\section*{Charge sweet spot of an always-on exchange-only qubit: response to a larger charging energy}

\subsection*{Model and result}

We model a silicon MOS triple dot as a chain of three sites holding three electrons. Each site has one orbital; excited valley and orbital states, intersite repulsion, spin--orbit coupling and magnetic fields are left out:
\begin{equation}
H=\sum_{j=1}^{3}\left(\varepsilon_j n_j+U_j n_{j\uparrow}n_{j\downarrow}\right)
-\sum_{i=1}^{2}\sum_{\sigma}t_i\left(c^\dagger_{i\sigma}c_{i+1,\sigma}+\mathrm{h.c.}\right).
\label{eq:hubbard}
\end{equation}
Here $n_j=n_{j\uparrow}+n_{j\downarrow}$ counts the electrons on dot $j$. The charging energies are $U_1=U_3=U_o$ and $U_2=U_m$. They and the hoppings $t_i>0$ are taken as independent of the dot energies $\varepsilon_j$. The detunings are $e_1=\varepsilon_1-\varepsilon_2$ and $e_2=\varepsilon_3-\varepsilon_2$. We assume that every other charge configuration lies above $(1,1,1)$ by much more than $t_i$, and work to second order in the hopping.

Moving the middle electron to an outer dot costs $U_o+e_i$; moving the outer electron to the middle costs $U_m-e_i$. The singlet on bond $i$ couples to each of these states with a matrix element of magnitude $\sqrt2\,t_i$, while the Pauli principle blocks the triplet. The singlet is therefore lowered by the exchange energy
\begin{equation}
J_i=\frac{2t_i^2}{U_o+e_i}+\frac{2t_i^2}{U_m-e_i}
=\frac{4t_i^2\,\bar U}{\bar U^2-(e_i-e_*)^2},
\label{eq:J}
\end{equation}
where $\bar U=(U_o+U_m)/2$ and $e_*=(U_m-U_o)/2$. For equal charging energies $U$ this is $J_i=4t_i^2U/(U^2-e_i^2)$, which is even in $e_i$. At $e_1=e_2=0$ both slopes vanish, and by the chain rule so do all six derivatives $\partial J_i/\partial\varepsilon_j$, for any $t_1$ and $t_2$. This is the simultaneous sweet spot.

The qubit states, with total spin $S=S_z=1/2$, are $|0\rangle=(|{\uparrow\downarrow\uparrow}\rangle-|{\downarrow\uparrow\uparrow}\rangle)/\sqrt2$ and $|1\rangle=(|{\uparrow\downarrow\uparrow}\rangle+|{\downarrow\uparrow\uparrow}\rangle-2|{\uparrow\uparrow\downarrow}\rangle)/\sqrt6$. With $P_i$ the singlet projector on bond $i$,
\begin{equation}
H_{\mathrm{eff}}=-J_1P_1-J_2P_2
=-\frac14\begin{pmatrix}4J_1+J_2&\sqrt3\,J_2\\ \sqrt3\,J_2&3J_2\end{pmatrix}.
\end{equation}
Its eigenvalues differ by $hf=\sqrt{J_1^2-J_1J_2+J_2^2}$, which defines the qubit frequency $f$. For $e_1=e_2=e$ and $x=e-e_*$,
\begin{equation}
hf=\frac{4w\,\bar U}{\bar U^2-x^2},\qquad w=\sqrt{t_1^4-t_1^2t_2^2+t_2^4}.
\label{eq:f}
\end{equation}

\subsection*{Question}

The reference device has the assumed parameters $U_o=U_m=U=10$~meV, $t_1=0.04$~meV and $t_2=0.03$~meV, and sits at $e=0$. A stray charge lowers $\varepsilon_2$ by an assumed $\delta=0.1$~meV, raising both detunings by $\delta$. All numbers below belong to this model.

How do $f$ and its shift $\Delta f=f(e+\delta)-f(e)$ respond when we
\begin{enumerate}
\item double $U$ on all dots at fixed hopping;
\item double $U$ on all dots at fixed exchange;
\item double $t_1$;
\item move the operating point to $e=U/5$;
\item double $U_m$ alone, staying at $e=0$;
\item double $U_m$ alone, following the sweet spot?
\end{enumerate}

\subsection*{Prediction by reasoning}

Equation~\eqref{eq:f} gives
\begin{equation}
\frac{\Delta f}{f}=\frac{2x\delta+\delta^2}{\bar U^2-(x+\delta)^2}.
\label{eq:shift}
\end{equation}
At $x=0$ the shift is positive and quadratic in $\delta$. For $|x|\gg\delta$ it is linear and has the sign of $x$. The reference device has frequency $f_0=4w/(hU)$ and shift $\Delta f_0\simeq f_0\,\delta^2/U^2$. We keep the leading order in $\delta/U$.

\begin{enumerate}
\item The virtual states cost twice as much, so $f$ halves. The fractional shift falls by four, so $\Delta f$ falls by eight.

\item Raising both hoppings by $\sqrt2$ restores $J_1$, $J_2$ and $f$. The hoppings do not enter Eq.~\eqref{eq:shift}, so $\Delta f$ falls by four.

\item $J_1$ quadruples and the sweet spot stays in place. The quantity $w^2$ changes by $3t_1^2(5t_1^2-t_2^2)$, which is positive here. Both $f$ and $\Delta f$ rise by the same factor as $w$, namely $4.32$. The sweet spot thus gives no protection against changes of hopping: $\partial\ln J_i/\partial\ln t_i=2$.

\item The slopes of the two terms in Eq.~\eqref{eq:J} no longer cancel. The frequency rises to $25f_0/24$, and $\Delta f/f\simeq5\delta/(12U)$. Hence $\Delta f/\Delta f_0\simeq(25/24)(5/12)\,U/\delta$.

\item Now $\bar U=3U/2$ and $e_*=U/2$, so the device sits at $x=-U/2$. The frequency falls to $3f_0/4$. The stray charge pushes the device towards the minimum of $f$, so the shift is negative: $\Delta f/f\simeq-\delta/(2U)$ and $\Delta f/\Delta f_0\simeq-3U/(8\delta)$.

\item Lowering $\varepsilon_2$ by $U/2$ brings both bonds to $e_i=e_*$ at once. Then $f=2f_0/3$, and the fractional shift is $4/9$ of the reference one, so $\Delta f/\Delta f_0\simeq8/27$.
\end{enumerate}

\subsection*{Calculation}

The table gives $f$ and $\Delta f$ from Eqs.~\eqref{eq:f} and \eqref{eq:shift} without expansion in $\delta$. The last column, $\Delta f_H$, is the shift of the gap between the two lowest levels of Eq.~\eqref{eq:hubbard}, diagonalised numerically in its nine three-electron states with $S_z=1/2$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $f$ (MHz) & $\Delta f$ (kHz) & \multicolumn{2}{c}{$\Delta f/\Delta f_0$} & $\Delta f_H$ (kHz)\\
 & & & predicted & calculated & \\
\hline
Reference & $134$ & $13.4$ & $1$ & $1$ & $13.4$\\
1 & $67.2$ & $1.68$ & $0.125$ & $0.125$ & $1.68$\\
2 & $134$ & $3.36$ & $0.250$ & $0.250$ & $3.36$\\
3 & $580$ & $58.0$ & $4.32$ & $4.32$ & $58.0$\\
4 & $140$ & $600$ & $43.4$ & $44.7$ & $600$\\
5 & $101$ & $-496$ & $-37.5$ & $-36.9$ & $-496$\\
6 & $89.6$ & $3.98$ & $0.296$ & $0.296$ & $3.98$\\
\hline
\end{tabular}
\end{center}

Each predicted ratio has the calculated sign and lies within 5\% of the calculated value, and $\Delta f$ agrees with $\Delta f_H$ within 1\%. A larger charging energy reduces the shift in the cases where the device stays at its sweet spot (1, 2 and 6). Doubling the charging energy of the middle dot without retuning (case 5) reverses the shift and multiplies its magnitude by $36.9$.

Why does doubling $U_m$ alone enlarge the shift, when doubling all the charging energies reduces it? The plot shows $f$ from Eq.~\eqref{eq:f} against the common detuning $e$ for the reference device and for these two changes, with $U=10$~meV, $t_1=0.04$~meV and $t_2=0.03$~meV held fixed. Doubling all the charging energies flattens the curve and leaves its minimum at $e=0$, whereas doubling $U_m$ alone moves the minimum to $e_*=5$~meV, so a device left at $e=0$ sits on a falling slope and responds linearly to the stray charge.

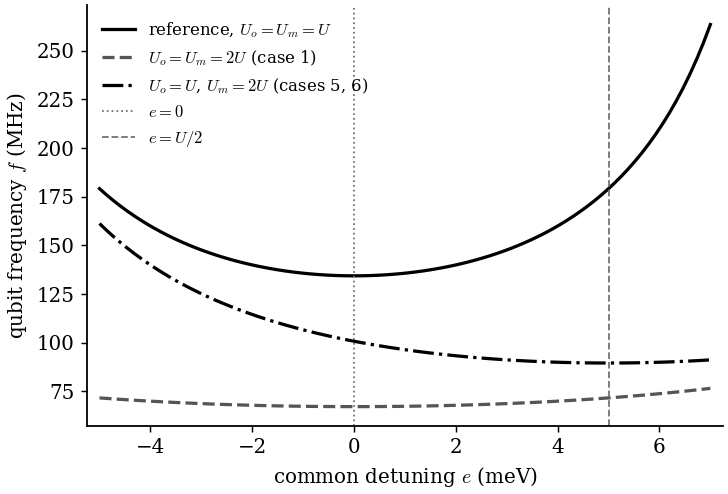

